The field-free assumption in the photoyield of negative-affinity diamond

1. Result and premises

Y₀ = B·aL/(1 + aL)

Y₀ = electrons emitted per absorbed photon, a = absorption coefficient, L = electron diffusion length, B = escape probability of an electron that reaches the surface.

Premises:
- Thick p-type crystal filling x > 0, surface at x = 0. Thick means that the crystal is treated as semi-infinite.
- Each absorbed photon creates one electron. With absorbed photon flux F, the generation rate is aF·exp(−ax).
- Electrons thermalise before they travel a distance comparable with L or 1/a. Transport is then drift and diffusion.
- Low injection: bulk recombination rate n/τ, with n the excess electron density and L² = Dτ.
- Perfectly absorbing surface: n(0) = 0. A fraction B of the arriving electrons is emitted; the rest recombine at the surface.
- Negative affinity: the conduction-band minimum at the surface lies above the vacuum level. Any surface band bending is confined to a layer much thinner than L and 1/a, and its effect is contained in B.
- No electric field in the bulk.

The last premise is dropped here. All others stay, and B, D and τ are held independent of the field.

2. Where the assumption enters

Let E be the field component along +x, into the crystal. For E > 0 the force on an electron points to the surface. With mobility μ, the drift speed towards the surface is v = μE.

Electron flux towards the surface:
Φ = D·n′ + v·n

Steady-state balance:
D·n″ + v·n′ − n/τ + aF·exp(−ax) = 0

The field-free derivation deletes v·n′. The boundary condition is unchanged, and since n(0) = 0 the arriving flux is still Φ(0) = D·n′(0). The field therefore acts through the density profile, not through an extra drift term at the surface.

Integrating the balance over the crystal gives
Φ(0) = F − ∫₀^∞ (n/τ) dx.
Whatever the field adds to the yield is taken from bulk recombination.

3. Solution with a uniform field

For non-degenerate electrons the Einstein relation is μ/D = q/(kT). Define the dimensionless field
s = vL/(2D) = qEL/(2kT).

Trial solution exp(−κx) of the source-free equation:
κ² − (2s/L)κ − 1/L² = 0

The roots are g/L and −1/(gL), with
g = s + √(1 + s²).
The bounded solution uses κ = g/L.

Insert C·exp(−ax) into the full balance and factor the quadratic:
C = aF / [D(g/L − a)(a + 1/(gL))]

The condition n(0) = 0 gives
n(x) = C[exp(−ax) − exp(−gx/L)].

Surface flux:
Φ(0) = D·C·(g/L − a) = aF/(a + 1/(gL))

Hence
Y = B·aΛ/(1 + aΛ), Λ = gL.

At a = g/L the density is taken as a limit; the yield formula is regular there. At s = 0, g = 1 and Y₀ returns.

So a uniform field keeps the form of the result and replaces the diffusion length L by a collection length Λ.

4. First correction

Write u = aL. The relative change of yield is
δ = Y/Y₀ − 1 = (g − 1)/(1 + gu).

For small s, g = 1 + s + s²/2 + …, so
δ = s/(1 + u) + s²(1 − u)/[2(1 + u)²] + …

First correction:
δ₁ = s/(1 + u) = qEL / [2kT(1 + aL)]

Sign: a field that drives electrons to the surface raises the yield; the reversed field lowers it.

Meaning of the denominator: at zero field the fraction of electrons lost in the bulk is 1 − u/(1 + u) = 1/(1 + u). The relative correction is s times this fraction. Stronger absorption places electrons nearer the surface, leaves fewer to be rescued, and reduces δ₁.

The absolute correction behaves differently:
ΔY₁ = B·s·u/(1 + u)²
Its derivative with respect to u is B·s(1 − u)/(1 + u)³. It rises with absorption up to aL = 1 and falls beyond.

5. Size at 6.5 eV

Model crystal at T = 300 K. Assumed parameters:
- L = 2000 nm
- B = 0.5
- E = 20 V/cm, directed so that electrons drift to the surface
- a = 10⁴ cm⁻¹ at 6.5 eV
- a = 10³ cm⁻¹ at a lower photon energy, for comparison

The photon energy enters through a alone. The results belong to this model.

Dimensionless field: s = 0.0774, the same in both cases.

Strong absorption, 6.5 eV:
- aL = 2
- field-free yield Y₀ = 0.333
- first correction δ₁ = 2.58 %
- full change δ = 2.54 %
- yield with field Y = 0.342

Weaker absorption:
- aL = 0.200
- field-free yield Y₀ = 0.0833
- first correction δ₁ = 6.45 %
- full change δ = 6.61 %
- yield with field Y = 0.0888

The relative correction is smaller at 6.5 eV, by the factor (1 + aL)weak/(1 + aL)strong = 0.400 in first order. The absolute change is larger: 0.00847 against 0.00551. Stronger absorption protects the percentage accuracy of the field-free formula here, not its absolute accuracy.

The relative change of yield varies more steeply with the field at the weaker absorption, for both field directions. The full change δ and the first correction δ₁ are plotted against E for the two absorption coefficients, with L = 2000 nm and T = 300 K held fixed. Away from zero field, δ bends above the straight line δ₁ at the weaker absorption and slightly below it at the stronger.

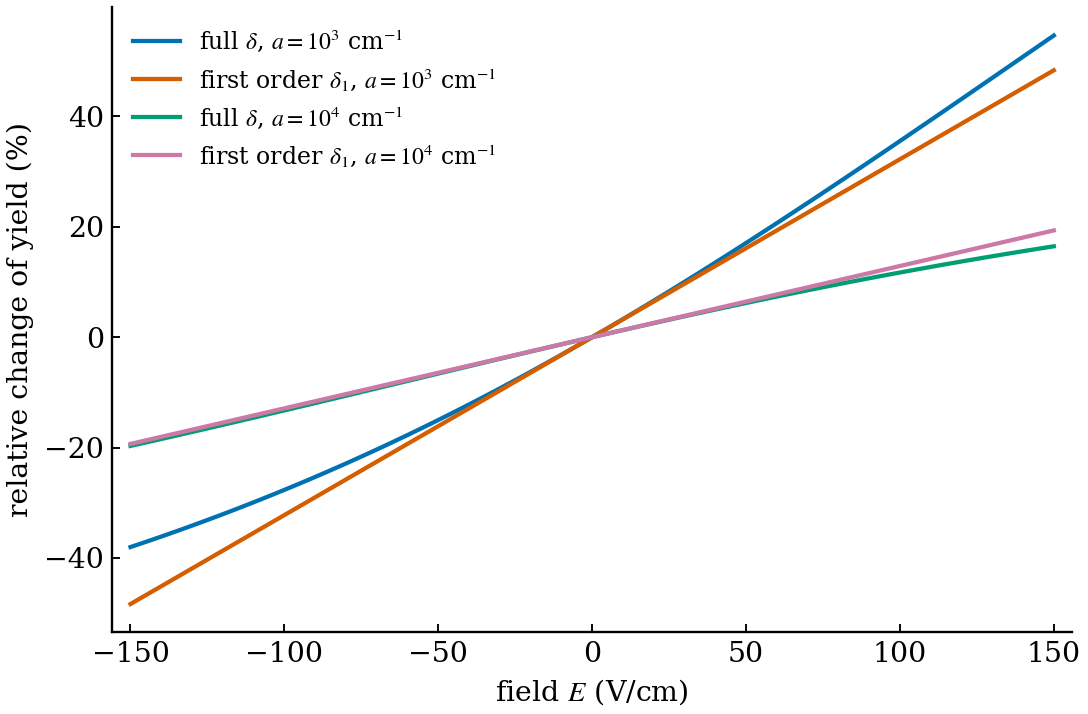

Reversing the field at 6.5 eV gives a full change of −2.61 %.

Field tolerance: for a first correction of size η,
E = 2kT(1 + aL)η/(qL).
With η = 1 % at 6.5 eV, E = 7.76 V/cm.

6. What the correction does to an extracted diffusion length

Invert the yield with field:
1/Y = 1/B + (1/(BΛ))·(1/a)

A plot of 1/Y against 1/a is a straight line with or without the uniform field. Its intercept gives the correct B. Intercept divided by slope gives Λ, not L. A good straight line is therefore no evidence for a field-free crystal.

The two model yields with field give Λ = 2160 nm, although L = 2000 nm. The relative error of the length is g − 1 = 8.04 %, whatever the absorption. Moving to stronger absorption reduces the relative error of the predicted yield but leaves the error of the extracted length unchanged.

Field reversal separates the two quantities. Since g(−s) = 1/g(s),
Λ(E)·Λ(−E) = L².
The geometric mean of the lengths extracted at +E and −E is the diffusion length, to all orders in the uniform field. Their ratio gives the field:
Λ(E)/Λ(−E) = g², s = (g − 1/g)/2.
In the model the reversed field gives Λ = 1850 nm, and the geometric mean returns L.